\section*{Transmission of a tunnel junction from the surface Green functions of its two halves}

\textbf{Question.} I model a magnetic tunnel junction with one orbital per atomic plane and spin, at a fixed transverse wavevector. I cut one bond with hopping $t$, compute the surface densities of states $\rho_L$ and $\rho_R$ of the two severed halves, and take $4\pi^2|t|^2\rho_L\rho_R$ as the transmission. When the last plane on the left is a weakly bonded oxide plane, it forms a surface resonance and my ``transmission'' exceeds one. What do the Kubo and Landauer theories give in place of this product, and can the difference change the sign of the magnetoresistance?

\textbf{Answer.} Both theories give
\begin{equation}
\mathcal T(E)=\frac{4|t|^2\,\mathrm{Im}\,g_L\,\mathrm{Im}\,g_R}{\left|1-|t|^2g_Lg_R\right|^2},
\label{main}
\end{equation}
where $g_L(E)$ and $g_R(E)$ are the retarded surface Green functions of the severed halves. Since $\rho=-\mathrm{Im}\,g/\pi$, your product is the numerator. The denominator contains repeated passages across the bond, and it can change the sign of the magnetoresistance, as the example at the end shows.

\subsection*{Premises}

The electrons do not interact. The transverse wavevector and the spin are conserved, so each pair of them defines a separate one-dimensional problem. Plane $0$ ends the left half and plane $1$ begins the right half. A single bond joins the halves:
\begin{equation}
H=H_L+H_R+V,\qquad V=t\,|0\rangle\langle1|+t^*|1\rangle\langle0| .
\end{equation}
Both halves are semi-infinite. The energy $E$ lies in the continuous spectrum, the functions
\begin{equation}
g_L=\langle0|(E+i0^+-H_L)^{-1}|0\rangle,\qquad g_R=\langle1|(E+i0^+-H_R)^{-1}|1\rangle
\end{equation}
are finite there, and $1-|t|^2g_Lg_R\neq0$.

\subsection*{Step 1: join the halves}

Let $G=(E+i0^+-H)^{-1}$, and let $g$ be the same function without $V$. The Dyson equation $G=g+gVG$ gives
\begin{equation}
G_{00}=g_L+g_Lt\,G_{10},\quad G_{10}=g_Rt^*G_{00},\quad
G_{11}=g_R+g_Rt^*G_{01},\quad G_{01}=g_Lt\,G_{11}.
\end{equation}
With $X=|t|^2g_Lg_R$, the solution is
\begin{equation}
G_{00}=\frac{g_L}{1-X},\quad G_{11}=\frac{g_R}{1-X},\quad
G_{01}=\frac{t\,g_Lg_R}{1-X},\quad G_{10}=\frac{t^*g_Lg_R}{1-X}.
\label{dyson}
\end{equation}

\subsection*{Step 2: the current operator}

Let $N_R=\sum_{j\ge1}|j\rangle\langle j|$ count the electrons on the right. It commutes with $H_L$ and $H_R$, so the particle current to the right is
\begin{equation}
J=\frac{i}{\hbar}[H,N_R]=\frac{i}{\hbar}\left(t\,|0\rangle\langle1|-t^*|1\rangle\langle0|\right).
\label{current}
\end{equation}

\subsection*{Step 3: Kubo conductance}

Apply the drive $H'(\tau)=-U_0\cos(\omega\tau)\,N_R$, where $\tau$ is time. It lowers the electron energy on the right by $U=U_0\cos\omega\tau$. The rate of change of $\langle H\rangle$ is $\langle(i/\hbar)[H',H]\rangle=U\langle J\rangle$. If the in-phase current is $KU$, the mean absorbed power is therefore $KU_0^2/2$.

The golden rule gives the same power. For eigenstates $a,b$ of $H$ with Fermi occupations $f_a,f_b$, absorption minus emission yields
\begin{equation}
\frac{KU_0^2}{2}=\hbar\omega\,\frac{2\pi}{\hbar}\,\frac{U_0^2}{4}\sum_{ab}|\langle b|N_R|a\rangle|^2(f_a-f_b)\,\delta(E_b-E_a-\hbar\omega).
\end{equation}
Equation \eqref{current} implies $\langle b|J|a\rangle=i\omega\langle b|N_R|a\rangle$ on the energy shell. Hence
\begin{equation}
K=\pi\sum_{ab}|\langle b|J|a\rangle|^2\,\frac{f_a-f_b}{\omega}\,\delta(E_b-E_a-\hbar\omega).
\end{equation}
The halves are already infinite, so the limit $\omega\to0$ is taken on a continuous spectrum. There $(f_a-f_b)/\omega\to-\hbar f'(E)$, and
\begin{equation}
K=\pi\hbar\int dE\,(-f')\,\mathrm{Tr}\left[J\,\delta(E-H)\,J\,\delta(E-H)\right].
\end{equation}
A voltage $U/e$ drives the charge current $eKU$, with $e$ the elementary charge, so the conductance is $e^2K$. Writing it as $(e^2/h)\int dE\,(-f')\,\mathcal T$ identifies
\begin{equation}
\mathcal T=2\pi^2\hbar^2\,\mathrm{Tr}\left[JDJD\right],\qquad D=\delta(E-H)=\frac{i}{2\pi}\left(G-G^\dagger\right).
\label{kubo}
\end{equation}

\subsection*{Step 4: evaluate the trace}

Inserting \eqref{current} and multiplying out the four terms gives
\begin{equation}
\mathcal T=2\pi^2\left[2|t|^2D_{00}D_{11}-(tD_{10})^2-(t^*D_{01})^2\right].
\label{trace}
\end{equation}
Write $g_L=p+i\alpha$ and $g_R=q+i\beta$ with real $p,q,\alpha,\beta$. From \eqref{dyson},
\begin{equation}
\begin{aligned}
D_{00}&=-\frac1\pi\,\mathrm{Im}\frac{g_L}{1-X}=-\frac{\alpha+|t|^2|g_L|^2\beta}{\pi|1-X|^2},\\
D_{11}&=-\frac1\pi\,\mathrm{Im}\frac{g_R}{1-X}=-\frac{\beta+|t|^2|g_R|^2\alpha}{\pi|1-X|^2},\\
tD_{10}=t^*D_{01}&=-\frac1\pi\,\mathrm{Im}\frac{X}{1-X}=-\frac{|t|^2(p\beta+q\alpha)}{\pi|1-X|^2}.
\end{aligned}
\end{equation}
Equation \eqref{trace} becomes
\begin{equation}
\mathcal T=\frac{4|t|^2}{|1-X|^4}\left[(\alpha+|t|^2|g_L|^2\beta)(\beta+|t|^2|g_R|^2\alpha)-|t|^2(p\beta+q\alpha)^2\right].
\end{equation}
In the bracket, the terms of first order in $|t|^2$ are
\begin{equation}
|t|^2\left[(q^2+\beta^2)\alpha^2+(p^2+\alpha^2)\beta^2-(p\beta+q\alpha)^2\right]
=2|t|^2\alpha\beta(\alpha\beta-pq)=-2\alpha\beta\,\mathrm{Re}X .
\end{equation}
The remaining terms are $\alpha\beta$ and $\alpha\beta|X|^2$. The bracket is thus $\alpha\beta(1-2\mathrm{Re}X+|X|^2)=\alpha\beta|1-X|^2$. One factor $|1-X|^2$ cancels, which leaves \eqref{main}.

\subsection*{Step 5: the same result from Landauer}

Let $|\varphi_a\rangle$ be an eigenstate of the severed left half at energy $E$, with surface amplitude $\varphi_0$. Joining the halves turns it into the scattering state $|\psi\rangle=|\varphi_a\rangle+GV|\varphi_a\rangle$. Because $V|\varphi_a\rangle=t^*\varphi_0|1\rangle$,
\begin{equation}
\psi_0=\varphi_0(1+t^*G_{01})=\frac{\varphi_0}{1-X},\qquad
\psi_1=t^*G_{11}\varphi_0=\frac{t^*g_R\,\varphi_0}{1-X}.
\end{equation}
By \eqref{current} this state carries the current
\begin{equation}
\langle J\rangle=-\frac2\hbar\,\mathrm{Im}(t\,\psi_0^*\psi_1)=-\frac{2|t|^2\,\mathrm{Im}\,g_R}{\hbar|1-X|^2}\,|\varphi_0|^2 .
\end{equation}
Summing over the left states in an energy interval replaces $|\varphi_0|^2$ by $\sum_a|\varphi_0|^2\delta(E-E_a)=-\mathrm{Im}\,g_L/\pi$. The current per unit energy is
\begin{equation}
j(E)=\frac{2}{\pi\hbar}\,\frac{|t|^2\,\mathrm{Im}\,g_L\,\mathrm{Im}\,g_R}{|1-X|^2}=\frac{\mathcal T(E)}{h},
\end{equation}
with $\mathcal T$ from \eqref{main}. States incident from the right give the same expression with $L$ and $R$ exchanged and the opposite direction. Reservoirs with occupations $f_L$ and $f_R$ therefore drive the net particle current $h^{-1}\int dE\,(f_L-f_R)\mathcal T$, which is Landauer's formula. To first order in $U$, $f_L-f_R=-Uf'$, and the Kubo conductance returns.

\subsection*{Step 6: why the result does not exceed one}

Expanding the two squares gives $|1-|t|^2g_Lg_R|^2-|1-|t|^2g_L^*g_R|^2=4|t|^2\alpha\beta$. Therefore
\begin{equation}
1-\mathcal T=\frac{\left|1-|t|^2g_L^*g_R\right|^2}{\left|1-|t|^2g_Lg_R\right|^2}\ge0 .
\end{equation}
The transmission reaches one when $|t|^2g_L^*g_R=1$. The product in your question has no such bound.

\subsection*{Step 7: an oxide plane with a surface resonance}

Model each electrode as a semi-infinite chain with band centre $c$ and hopping $b>0$. Its surface function $s$ does not change when one more plane is attached. Treating that plane as a half with $g=1/(E-c)$, the first relation in \eqref{dyson} gives $s=1/(E-c-b^2s)$. Inside the band the retarded root, with $\mathrm{Im}\,s<0$, is
\begin{equation}
s=\frac{e^{-i\theta}}{b},\qquad \cos\theta=\frac{E-c}{2b},\qquad 0<\theta<\pi .
\end{equation}
As a check, $g_L=g_R=s$ and $t=b$ describe an unbroken chain, and \eqref{main} gives $4\sin^2\theta/|1-e^{-2i\theta}|^2=1$.

Now attach to the left electrode an oxide plane with level $\varepsilon$ and a weak bond $w$, and place the cut between this plane and the right electrode. Then
\begin{equation}
g_L=\frac{1}{E-\varepsilon-w^2s_L},\qquad g_R=s_R .
\end{equation}
Insert these into \eqref{main} and multiply numerator and denominator by $|E-\varepsilon-w^2s_L|^2$:
\begin{equation}
\mathcal T=\frac{4w^2|t|^2\,\mathrm{Im}\,s_L\,\mathrm{Im}\,s_R}{\left|E-\varepsilon-w^2s_L-|t|^2s_R\right|^2}.
\end{equation}
The bond to the right electrode shifts and broadens the resonance through $|t|^2s_R$. The density product leaves this term out.

Let the level sit at the energy of interest, $E=\varepsilon$. With phases $\theta_L$ and $\theta_R$,
\begin{equation}
\mathcal T=\frac{4w^2|t|^2\sin\theta_L\sin\theta_R}{w^4+|t|^4+2w^2|t|^2\cos(\theta_L-\theta_R)},\qquad
4\pi^2|t|^2\rho_L\rho_R=\frac{4|t|^2}{w^2}\sin\theta_L\sin\theta_R .
\label{onres}
\end{equation}

For the magnetic junction, let the electrodes be identical, with phases $\theta_+$ for majority and $\theta_-$ for minority electrons, and let the oxide level be independent of spin. In the parallel state the two spin channels have phases $(\theta_+,\theta_+)$ and $(\theta_-,\theta_-)$. In the antiparallel state they have $(\theta_+,\theta_-)$ and $(\theta_-,\theta_+)$, with equal transmissions by \eqref{onres}. Let $\mathcal T_P$ and $\mathcal T_{AP}$ be the sums over the two channels. Then
\begin{equation}
\frac{\mathcal T_P}{\mathcal T_{AP}}=
\frac{\sin^2\theta_++\sin^2\theta_-}{2\sin\theta_+\sin\theta_-}\;
\frac{w^4+|t|^4+2w^2|t|^2\cos(\theta_+-\theta_-)}{(w^2+|t|^2)^2}.
\label{ratio}
\end{equation}
The first factor is the prediction of the density product and is at least one. The second comes from the denominator of \eqref{main} and is at most one. The two factors compete, so the sign of the magnetoresistance depends on both.

\subsection*{Numerical illustration}

Take zero temperature, so that $-f'$ selects the Fermi energy, and set that energy and the oxide level to zero. The assumed model parameters are an electrode hopping $b$ of 1 eV, band centres of $-0.5$ eV (majority) and $1.5$ eV (minority), a weak oxide bond $w$ of 0.15 eV, and a cut bond $t$ of 0.2 eV. Equation \eqref{onres} gives, for each spin channel:

\begin{center}
\begin{tabular}{lcc}
Left and right electrode states & Density product & $\mathcal T$ from \eqref{main}\\
\hline
majority, majority & 6.67 & 0.864\\
minority, minority & 3.11 & 0.403\\
majority, minority (either order) & 4.55 & 0.789
\end{tabular}
\end{center}

Every density product exceeds one, while every $\mathcal T$ lies below one. Define the magnetoresistance at this wavevector as $(\mathcal T_P-\mathcal T_{AP})/\mathcal T_{AP}$. The density product gives $7.35$\,\%, whereas \eqref{main} gives
\begin{equation}
\frac{\mathcal T_P-\mathcal T_{AP}}{\mathcal T_{AP}}=-19.7\,\%.
\end{equation}
In this model the first factor of \eqref{ratio} is 1.07 and the second is 0.748. The second outweighs the first, and the denominator that you left out reverses the sign of the magnetoresistance at this wavevector.

The magnetoresistance from \eqref{main} is negative only in a range of cut bonds around $t=w$; towards weaker and stronger bonds it turns positive and approaches the density-product value, which does not depend on $t$. Both are plotted against $t$ at $E=\varepsilon$, with $w$ fixed at 0.15 eV, $b$ at 1 eV and the band centres at $-0.5$ eV (majority) and $1.5$ eV (minority).

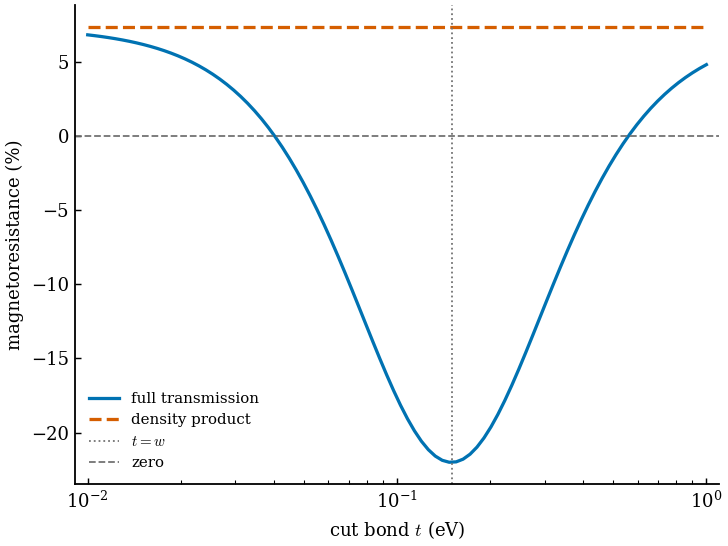

